# Beam spreading in a foil: the nonrelativistic assumption

**Result under examination.** A narrow parallel electron beam crosses a foil of thickness $t$. Its rms exit displacement along one transverse axis is

$$x_{\rm rms}=\sqrt{\frac{Kt^3}{3}}\;\propto\;\frac{Z}{E}\left(\frac{\rho}{M}\right)^{1/2}t^{3/2}.$$

- $K$: growth rate of the projected angle variance per unit depth.
- $E$: kinetic energy. $Z$: atomic number. $\rho$: mass density. $M$: mass per atom.
- The proportionality holds the scattering logarithm fixed.
- Assumption to be dropped: $E\ll mc^2$, with $m$ the electron rest mass.

## 1. Premises kept throughout

- Small angles in radians, so slope equals angle.
- Independent elastic events at uncorrelated atoms; $E$ constant through the foil.
- Screened potential energy $V=-(Z\kappa/r)\,e^{-r/a}$, with $\kappa=e^2/(4\pi\varepsilon_0)$ and screening length $a$.
- First Born approximation; spin omitted.
- The beam consists of electrons that suffer no single event beyond a polar angle $\theta_c$. This cutoff is the same in both calculations.

## 2. Where the assumption enters

**Geometry.** A projected kick $\delta$ at depth $z$ displaces the exit point by $\delta\,(t-z)$. Independent kicks add in variance:

$$x_{\rm rms}^2=\int_0^t K(t-z)^2\,dz=\frac{Kt^3}{3}.$$

No relation between energy and momentum has been used. The power $3/2$ therefore does not rest on the assumption.

**Scattering.** Let $p$ be the momentum, $v$ the speed and $W=E+mc^2$. The Klein–Gordon equation without its $V^2$ term has the Schrödinger form with $m$ replaced by $W/c^2=p/v$. The Born cross section at small angles is then

$$\frac{d\sigma}{d\Omega}=\left(\frac{2Z\kappa}{pv}\right)^2\frac{1}{(\theta^2+\theta_0^2)^2},\qquad \theta_0=\frac{\hbar}{pa}.$$

Projection on one axis averages $\cos^2\phi$ to $1/2$. With $N=\rho/M$ atoms per volume,

$$K=\frac N2\int_0^{\theta_c}\theta^2\,\frac{d\sigma}{d\Omega}\,2\pi\theta\,d\theta
=\frac{2\pi NZ^2\kappa^2}{(pv)^2}\,\Lambda(u),$$

$$\Lambda(u)=\ln(1+u)-\frac{u}{1+u},\qquad u=\left(\frac{\theta_c}{\theta_0}\right)^2=\left(\frac{\theta_c\,pa}{\hbar}\right)^2.$$

The assumption enters twice:

1. in the prefactor, through $pv=2E$;
2. in the logarithm, through $p^2=2mE$.

Both replacements together give the nonrelativistic rate

$$K_0=\frac{\pi NZ^2\kappa^2}{2E^2}\,\Lambda(u_0),\qquad u_0=\frac{2mE\,\theta_c^2a^2}{\hbar^2}.$$

With $\Lambda$ held fixed, $\sqrt{K_0t^3/3}$ has the stated dependence on $Z$, $E$, $\rho/M$ and $t$.

## 3. Dropping it

Set $\epsilon=E/(mc^2)$. From $p^2c^2=E^2+2Emc^2$ and $v=pc^2/W$,

$$p^2=2mE\left(1+\frac{\epsilon}{2}\right),\qquad pv=2E\,\frac{1+\epsilon/2}{1+\epsilon}.$$

Hence $u=u_0(1+\epsilon/2)$. Let $x_0$ be the nonrelativistic displacement and $x_1$ the relativistic one. At equal $E$, $t$, $N$, $Z$, $a$ and $\theta_c$,

$$\frac{x_1}{x_0}=\frac{1+\epsilon}{1+\epsilon/2}\,\sqrt{\frac{\Lambda(u_0(1+\epsilon/2))}{\Lambda(u_0)}}.$$

**First order.** The prefactor contributes $\epsilon/2$. For the logarithm,

$$\frac{d\Lambda}{d\ln u}=\left(\frac{u}{1+u}\right)^2,\qquad \delta\ln u=\frac{\epsilon}{2}.$$

The square root halves the relative change of $\Lambda$. Therefore

$$\boxed{\frac{x_1}{x_0}=1+\epsilon\left[\frac12+\frac{s_0}{4\Lambda(u_0)}\right]+O(\epsilon^2)},\qquad s_0=\left(\frac{u_0}{1+u_0}\right)^2.$$

**Sign.** $pv<2E$ and $\Lambda$ increases with $u$. Both changes widen the beam, so the nonrelativistic formula underestimates the spread.

**Bounds.** The logarithmic term is positive. Also,

$$\frac{d}{du}\left[2\Lambda-\left(\frac{u}{1+u}\right)^2\right]=\frac{2u^2}{(1+u)^3}>0,$$

and the bracket vanishes at $u=0$. Thus $s_0<2\Lambda(u_0)$, and the first-order correction $\Delta_1$ obeys

$$\frac{\epsilon}{2}<\Delta_1<\epsilon$$

for every positive cutoff and screening length.

**Thickness.** The ratio $x_1/x_0$ does not contain $t$. The correction rescales the spread and leaves the $t^{3/2}$ law intact.

## 4. Size in a germanium film

Model of an amorphous germanium film:

- thickness 60 nm, accelerating voltage 60 kV;
- $Z=$ 32, $M=$ 72.63 amu;
- assumed density 5 g/cm³;
- assumed screening length 0.015 nm;
- assumed cutoff 0.2 rad.

The expansion parameter is $\epsilon=$ 0.117. The bounds place the first-order correction between 5.87 % and 11.7 %. These two limits do not depend on the assumed density, screening length or cutoff.

For the stated model, $u_0=$ 14.2 and $\Lambda(u_0)=$ 1.79.

| Quantity | Value |
|---|---:|
| Prefactor part, $\epsilon/2$ | 5.87 % |
| Logarithmic part, $\epsilon s_0/(4\Lambda(u_0))$ | 1.43 % |
| First-order correction | 7.31 % |
| Correction from the full ratio | 7.01 % |
| Nonrelativistic $x_0$ | 2.22 nm |
| Relativistic $x_1$ | 2.38 nm |
| Difference $x_1-x_0$ | 0.156 nm |

The prefactor part is the larger of the two. The first-order value lies above the full one by 0.29 percentage points.

The plot below shows the correction against accelerating voltage, with the screening length held at 0.015 nm and the cutoff at 0.2 rad. The first-order value stays between its two bounds, while the full correction bends away below it as the voltage rises. Near the upper end of the range the full correction even falls below $\epsilon/2$, which bounds only the first-order term.

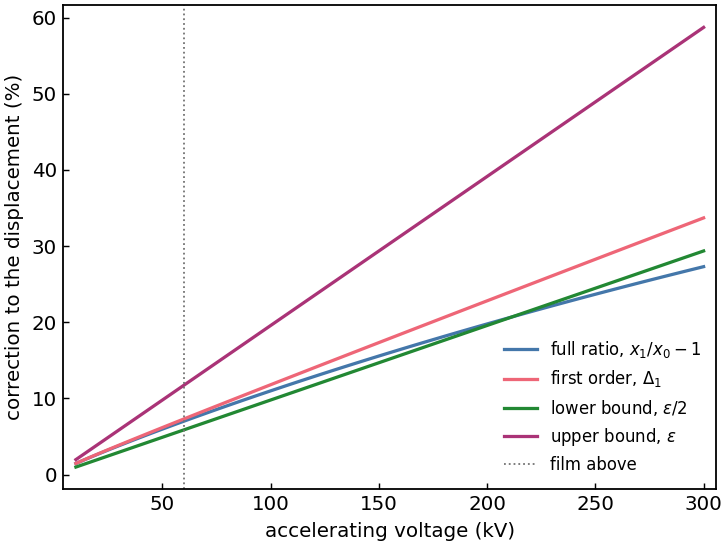

**Dependence on the cutoff.** Two further assumed cutoffs, with all other inputs unchanged:

| $\theta_c$ (rad) | First order | Full ratio |
|---:|---:|---:|
| 0.1 | 8.30 % | 8.04 % |
| 0.2 | 7.31 % | 7.01 % |
| 0.3 | 6.96 % | 6.66 % |

Across these rows the correction falls as the cutoff rises. The prefactor part stays the same; the change comes from the logarithm.

## 5. Repair of the formula

Replace $E$ in the prefactor by

$$E_*=\frac{pv}{2}=E\,\frac{1+\epsilon/2}{1+\epsilon}.$$

At 60 kV this gives $E_*=$ 56.8 keV. The substitution removes the prefactor error to all orders in $\epsilon$. Evaluating $\Lambda$ with the relativistic $p$ removes the remaining error within the premises of section 1. The repaired result is

$$x_{\rm rms}=\frac{Z\kappa}{E_*}\sqrt{\frac{\pi\rho\,\Lambda(u)}{6M}}\;t^{3/2}.$$